Dear Clara,

The feed of a TaC run sets a ceiling on the tantalum it can deposit, and in the batch below hydrogen decides where that ceiling lies. Take a closed batch of 0.001 mol TaCl₅, 0.001 mol CH₄ and 0.0003 mol H₂. I write $N_\mathrm{Ta}$, $N_{\mathrm{CH_4}}$ and $N_{\mathrm{H_2}}$ for these amounts, $c=N_{\mathrm{CH_4}}/N_\mathrm{Ta}$ and $h=N_{\mathrm{H_2}}/N_\mathrm{Ta}$ for their ratios, and $\varphi$ for the fraction of the fed tantalum that ends up in the film. Here $c$ = 1 and $h$ = 0.300.

The premises are these: tantalum left in the gas is still TaCl₅, chlorine freed from it leaves as HCl, the film holds no chlorine, and TaCl₅ is the sole source of chlorine.

## A wrong attempt

**This derivation is wrong, and so is its answer.**

Methane supplies the carbon and H₂ supplies the hydrogen. Each deposited tantalum atom frees five chlorine atoms, which need five hydrogen atoms. The hydrogen supply is

$$N_\mathrm{H}=2N_{\mathrm{H_2}}\qquad\text{(wrong)}$$

and therefore

$$\varphi\le\frac{2N_{\mathrm{H_2}}}{5N_\mathrm{Ta}}=\frac{2h}{5}\qquad\text{(wrong)}.$$

For our batch this puts the ceiling at $\varphi_\mathrm{w}$ = 0.120. At that point all H₂ has become HCl, and deposition stops.

## The symptom

Count the hydrogen in this supposed final state, per fed tantalum atom, with the unused carbon still present as CH₄.

| Place | Hydrogen atoms per fed Ta |
|---|---|
| Fed, in CH₄ and H₂ | 4.60 |
| Final, in HCl | 0.600 |
| Final, in unused CH₄ | 3.52 |
| Missing | 0.480 |

The missing amount is $4\varphi_\mathrm{w}$. Each carbon atom that entered the carbide came from a methane molecule and left four hydrogen atoms behind. The attempt uses the carbon and loses its hydrogen.

## The faulty line

The fault is $N_\mathrm{H}=2N_{\mathrm{H_2}}$. Chlorine can bind hydrogen from either gas, so the supply is

$$N_\mathrm{H}=2N_{\mathrm{H_2}}+4N_{\mathrm{CH_4}}.$$

## The mended derivation

Take a general halide MXₙ with $N_\mathrm{M}$ metal atoms in the feed, under the same premises with X for chlorine. Depositing the fraction $\varphi$ frees $n\varphi N_\mathrm{M}$ halogen atoms, which leave as the same number of HX molecules. The hydrogen balance reads

$$N_\mathrm{H}=n\varphi N_\mathrm{M}+N_\mathrm{H}^\text{rest},\qquad N_\mathrm{H}^\text{rest}\ge 0,$$

where the last term collects hydrogen bound in anything other than HX. Since $\varphi$ cannot exceed 1 either,

$$\boxed{\varphi\le\min\left(1,\frac{N_\mathrm{H}}{nN_\mathrm{M}}\right)}$$

with $N_\mathrm{H}$ counting every hydrogen atom in the feed. No equilibrium constant entered, so no value of $K$ can lift this ceiling.

For the carbide, $n=5$ and the hydrogen term becomes

$$\varphi_\mathrm{H}=\frac{2h+4c}{5}.$$

Our batch gives $\varphi_\mathrm{H}$ = 0.920. Carbon adds its own condition, $\varphi\le c$, because each tantalum atom in TaC needs one carbon atom.

### What it takes to reach the ceiling

Equality requires $N_\mathrm{H}^\text{rest}=0$, so no methane may survive. The carbon not used for carbide is then, per fed tantalum atom,

$$c-\varphi_\mathrm{H}=\frac{c-2h}{5},$$

which is 0.0800 here. It would have to leave its hydrogen behind, for instance by depositing as free carbon.

Suppose instead that you want a film of TaC alone, and that CH₄ is the sole carbon-bearing gas. The reaction is

$$\mathrm{TaCl_5+CH_4+\tfrac12 H_2\rightarrow TaC+5\,HCl}.$$

Per fed tantalum atom, the gas then holds $1-\varphi$ TaCl₅, $c-\varphi$ CH₄, $h-\varphi/2$ H₂ and $5\varphi$ HCl. None of these amounts can be negative, so

$$\varphi\le\varphi_\mathrm{T}=\min(1,\,c,\,2h).$$

This agrees with the boxed bound: $\varphi_\mathrm{H}=\tfrac15(2h)+\tfrac45c$ is a weighted mean of $2h$ and $c$, and so is never below the smaller of them. For our batch the sharper ceiling is $\varphi_\mathrm{T}$ = 0.600.

### What a larger $K$ does

Let the gases be ideal, the total pressure equal the standard pressure, and TaC have unit activity. Equilibrium of the reaction above then requires

$$K=\frac{(5\varphi)^5}{(1-\varphi)(c-\varphi)\sqrt{h-\varphi/2}}\left(1+c+h+\tfrac52\varphi\right)^{-5/2}.$$

The right-hand side rises steadily from zero at $\varphi=0$ and diverges at $\varphi_\mathrm{T}$. Every finite $K$ therefore gives one $\varphi$ below $\varphi_\mathrm{T}$, and $\varphi$ tends to $\varphi_\mathrm{T}$ as $K\to\infty$. Three assumed values of $K$ show the approach:

| Assumed $K$ | Deposited fraction $\varphi$ |
|---|---|
| 1 | 0.256 |
| 100 | 0.517 |
| 1000 | 0.595 |

All three fractions exceed the wrong ceiling $\varphi_\mathrm{w}$, although every atom in them is accounted for.

## The size of the error

To turn fractions into film thickness, spread the carbide evenly, without pores, over a given area $A$ = 0.1 m². The compiled lattice constant of halite-type TaC₀.₉₉ at 300 K is $a$ = 4.456 Å (Wikipedia). I assume the same value for the stoichiometric model film. The cubic cell holds four formula units, so with Avogadro's constant $N_\mathrm{A}$

$$d=\frac{\varphi N_\mathrm{Ta}N_\mathrm{A}a^3}{4A}.$$

In the second row below, $d$ counts the carbide and leaves out the free carbon.

| Ceiling | $\varphi$ | $d$ (nm) |
|---|---|---|
| Wrong: hydrogen of CH₄ ignored | 0.120 | 16.0 |
| All feed hydrogen ends in HCl | 0.920 | 123 |
| TaC the sole solid, unused carbon stays CH₄ | 0.600 | 79.9 |

The slip lowers the hydrogen ceiling by $4c/5$, here 0.800, which is a factor of 7.67. Against the sharper ceiling for a film of TaC alone, it is low by a factor of 5, since $2h/5$ stands in place of $2h$.

The slip also distorts the hydrogen order. With $c=1$, it demands $h\ge 5/2$ before all the tantalum may deposit, or 0.00250 mol H₂ for this batch. The mended balance demands $h\ge 1/2$, or 5.00 × 10⁻⁴ mol. That is the least H₂ that permits complete deposition; how closely a run approaches it at equilibrium depends on $K$.

Both mended ceilings reach 1 together at $h=1/2$, while the wrong one climbs slowly and gets there only at $h=5/2$. The plot shows the three ceilings against $h$, each capped at 1, with $c$ = 1 held fixed; the vertical line marks our batch.

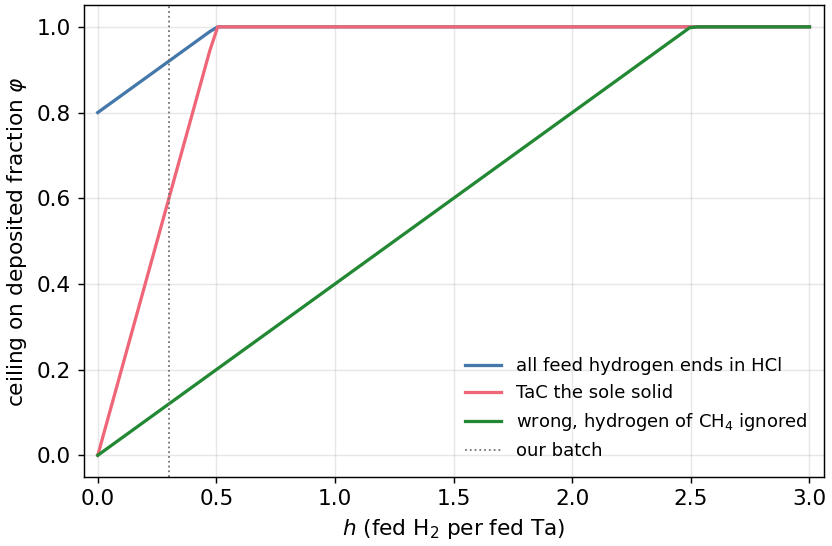

Yours,

Martin